RISE OF A LIQUID IN A CAPACITOR AND THE PRESSURE JUMP AT ITS SURFACE

1. Premises and conventions

SI units. ε is the relative permittivity, E the field inside the liquid unless marked otherwise, D = ε0 ε E. The z axis points up, g is the gravitational acceleration, and n is the unit normal pointing out of the liquid.

(a) The liquid is isotropic, linear and lossless, at uniform temperature T. ε depends on density ρ and T. Write a = (∂ε/∂ρ)_T.
(b) The stress at a point depends on the local ρ, T and E.
(c) There is no free charge in the liquid or on its surface. Fields are quasi-static, so curl E = 0.
(d) Density changes are small: ρ, ε and a are treated as constants in the force balance, while the pressure may vary.
(e) Above the liquid is air, modelled as weightless, with permittivity 1 and uniform pressure p_a.
(f) Surface tension is set to zero. Heights are measured from the field-free surface of a large connected reservoir, z = 0.

p0(ρ,T) denotes the pressure that the liquid would have at the same ρ and T without field.

2. Stress in the polarised liquid

Take a piece of a wide uniform slab between thin conducting plates: area A, thickness l, mass M = ρAl, charges ±Q on its plates. The field is along l, with D = Q/A. The free energy is

F = M φ(ρ) + Q² l/(2 ε0 ε A),

where φ is the field-free free energy per mass and p0 = ρ² dφ/dρ. Deform the piece homogeneously at fixed M, Q and T. The work of the stresses on its boundary equals dF.

Stretch along the field. The work is T_∥ A dl, and ∂ρ/∂l = −ρ/l. The first term of F contributes −p0. The second contributes

(Q²/(2 ε0 A²)) (1/ε + ρa/ε²) = ½ ε0 ε E² + ½ ε0 ρa E².

Hence

T_∥ = −p0 + ½ ε0 ρa E² + ½ ε0 ε E².

Stretch across the field. The plates stretch with the liquid and offer no stiffness. The work is T_⊥ l dA, and ∂ρ/∂A = −ρ/A. Now the factor 1/A falls as the area grows, which reverses the sign of the ε term:

T_⊥ = −p0 + ½ ε0 ρa E² − ½ ε0 ε E².

By isotropy the principal axes lie along and across E, so T_ik = T_⊥ δ_ik + (T_∥ − T_⊥) E_i E_k/E². Inserting both values,

T_ik = −Π δ_ik + ε0 ε (E_i E_k − ½ δ_ik E²),   (1)
Π = p0 − ½ ε0 ρa E².   (2)

The electrostriction term, the one with a, sits entirely inside Π.

3. Balance inside the liquid

At rest, ∂_k T_ik − ρg δ_iz = 0, with summation over k. For uniform ε the divergence of the field part of (1) is

E_i ∂_k D_k + ε0 ε E_k (∂_k E_i − ∂_i E_k) = 0.

The first term vanishes because there is no free charge, the second because curl E = 0. What remains is ∇Π = −ρg ẑ, so

Π + ρgz = constant.   (3)

At the field-free reservoir surface Π = p0 = p_a and z = 0. The constant is therefore p_a.

4. Balance at the surface

Let E_t and E_n be the tangential and normal field components just inside the liquid. Continuity of tangential E and normal D gives E_t and εE_n just outside.

Tangential stress: ε0 ε E_n E_t on both sides, hence balanced.

Normal stress outside: −p_a + ½ ε0 (ε² E_n² − E_t²).
Normal stress inside: −Π + ½ ε0 ε (E_n² − E_t²).

A surface without tension or mass requires these to be equal. Solving for Π,

Π = p_a − P,   P = ½ ε0 (ε − 1)(E_t² + ε E_n²).   (4)

For ε > 1, P is positive for either field direction: the surface is pulled outward, towards the air.

With (2), the jump of the pressure p0 itself is

p0 − p_a = ½ ε0 ρa E² − P,   E² = E_t² + E_n².   (5)

This jump contains electrostriction. The height does not: putting (4) into (3) at a surface point z = h gives p_a − P + ρgh = p_a, or

ρgh = P.   (6)

The term with a enters p0 through (2) in the bulk and at the surface alike, and cancels from the height.

5. Two geometries with bare electrodes

Vertical plates. Separation d, voltage V, lower edges deep in the liquid, upper edges far above the surface. The uniform horizontal field V/d satisfies the boundary conditions at a flat horizontal surface. There E_t = V/d and E_n = 0, so

h = ε0 (ε − 1) V²/(2 ρ g d²).   (7)

Horizontal plate. A wide plate above the liquid carries free charge density σ on its lower face. A counter-electrode with −σ lies in the liquid below it, and the field is confined between the two. Away from the edges D = σ in air and liquid, so E_n = σ/(ε0 ε) and E_t = 0. For a flat surface that does not touch the upper plate,

h = (ε − 1) σ²/(2 ε0 ε ρ g).   (8)

Energy check of (8). Let the plate be at height L and the counter-electrode at depth b. The field energy per area is (σ²/(2 ε0)) [(L − h) + (b + h)/ε]. At fixed charge no source does work, and the upward force per area is minus the derivative with respect to h:

(σ²/(2 ε0)) (1 − 1/ε).

Equating this to ρgh returns (8).

6. Alternating voltage

Let V(t) = √2 V_rms cos ωt. Take ε at the drive frequency equal to its static value, and take the surface as fixed during a cycle. The force balance is then averaged over time. Forces are quadratic in the voltage and the mean of 2 cos² ωt is 1, so V² in (7) becomes V_rms². In the same way σ² in (8) becomes σ_rms².

7. Vertical plates with insulating coats

Each plate now carries a fixed solid coat of thickness t and relative permittivity ε_i. The distance d is measured between the coats. Far below the surface the layers are coat, liquid, coat; far above it they are coat, air, coat. In each region D is the same in all layers, and the voltages add up to V:

E_w = V/(d + 2εt/ε_i) in the liquid,
E_a = V/(d + 2t/ε_i) in the air.   (9)

The two fields differ, so the field near the surface is not uniform and the surface need not be flat. Its mean height follows from virtual work.

Let the surface be z(x), with x running across the gap, and let h̄ be the mean of z over the gap. Shift the whole profile up by δh. The field pattern near the surface moves with it. The net change is a strip of height δh converted from the dry to the wet layer sequence. Per unit width of plate, the capacitance changes by

δC = (c_w − c_a) δh,
c_w = ε0 ε/(d + 2εt/ε_i),   c_a = ε0/(d + 2t/ε_i),

where c_w and c_a are capacitances per plate area.

At a given V the source supplies V δQ = V² δC. The field energy takes up ½ V² δC. The remaining ½ V² δC is work on the liquid, since coats and plates stay fixed. The work against gravity is ρg δh ∫ z dx = ρg d h̄ δh. In equilibrium the two are equal:

h̄ = (c_w − c_a) V²/(2 ρ g d).   (10)

In the difference of capacitances the terms 2εt/ε_i cancel in the numerator:

c_w − c_a = ε0 (ε − 1) d / [(d + 2εt/ε_i)(d + 2t/ε_i)].

With the time average of section 6,

h̄ = ε0 (ε − 1) V_rms² / [2 ρ g (d + 2εt/ε_i)(d + 2t/ε_i)].   (11)

By (9) this is ρg h̄ = ½ ε0 (ε − 1) E_w E_a with rms fields: the square of the field in (7) is replaced by the product of the liquid and air fields. For t = 0, (11) returns (7). For t > 0 both brackets exceed d, so the coats lower the rise at a given voltage.

8. Illustration: deionised water at 100 kHz

Deionised water is represented by a model liquid with assumed relative permittivity ε = 80 and assumed density ρ = 1000 kg/m³. The coats have an assumed relative permittivity ε_i = 4.

Given: d = 1 mm, t = 5 µm, V_rms = 300 V, g = 9.81 m/s².

Lossless premise. A conductivity γ would replace ε by ε(1 − iδ) for the time factor exp(iωt), with δ = γ/(ω ε0 ε), the ratio of conduction to displacement current. For an assumed γ = 10⁻⁵ S/m, δ = 0.022. The calculation below sets δ = 0.

Effective widths in (11):
d + 2εt/ε_i = 1.200 mm,
d + 2t/ε_i = 1.0025 mm.

Rms fields from (9):
E_w = 250 kV/m in the liquid,
E_a = 299 kV/m in the air.

Mean upward electrical pressure:
½ ε0 (ε − 1) E_w E_a = 26.2 Pa.

Mean rise of the model liquid:
h̄ = 2.67 mm.

Bare plates at the same d and V_rms would give 3.21 mm by (7). The coats reduce the rise to 0.831 of that value.

The coat thickness t is varied in the plot of the mean rise h̄ from (11), with d = 1 mm, V_rms = 300 V, ε = 80, ε_i = 4, ρ = 1000 kg/m³ and g = 9.81 m/s² held fixed. The rise starts at the bare-plate value for t = 0 and falls steadily as the coats thicken, most steeply for thin coats. The vertical line marks the coats of the illustration, t = 5 µm.

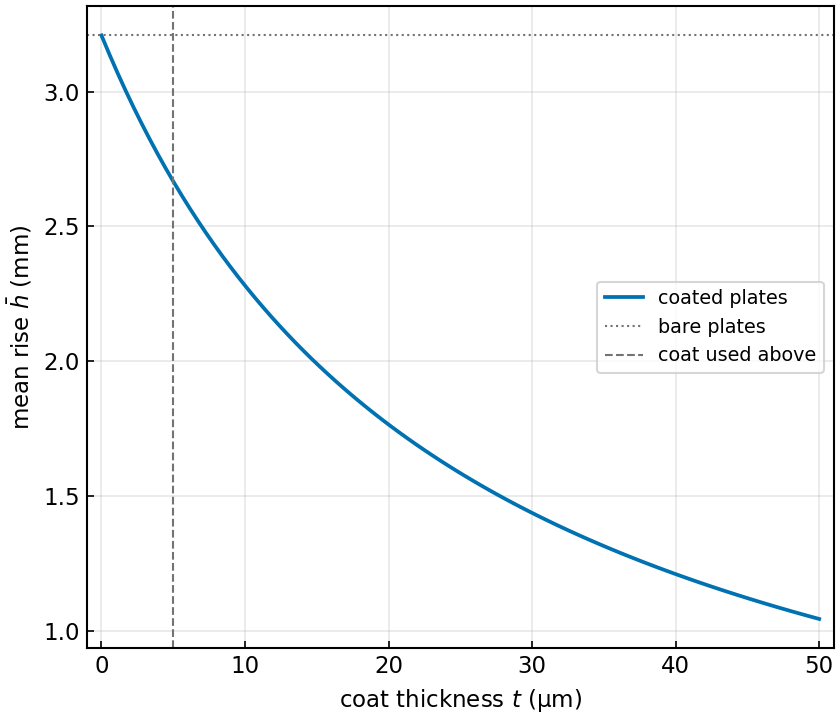

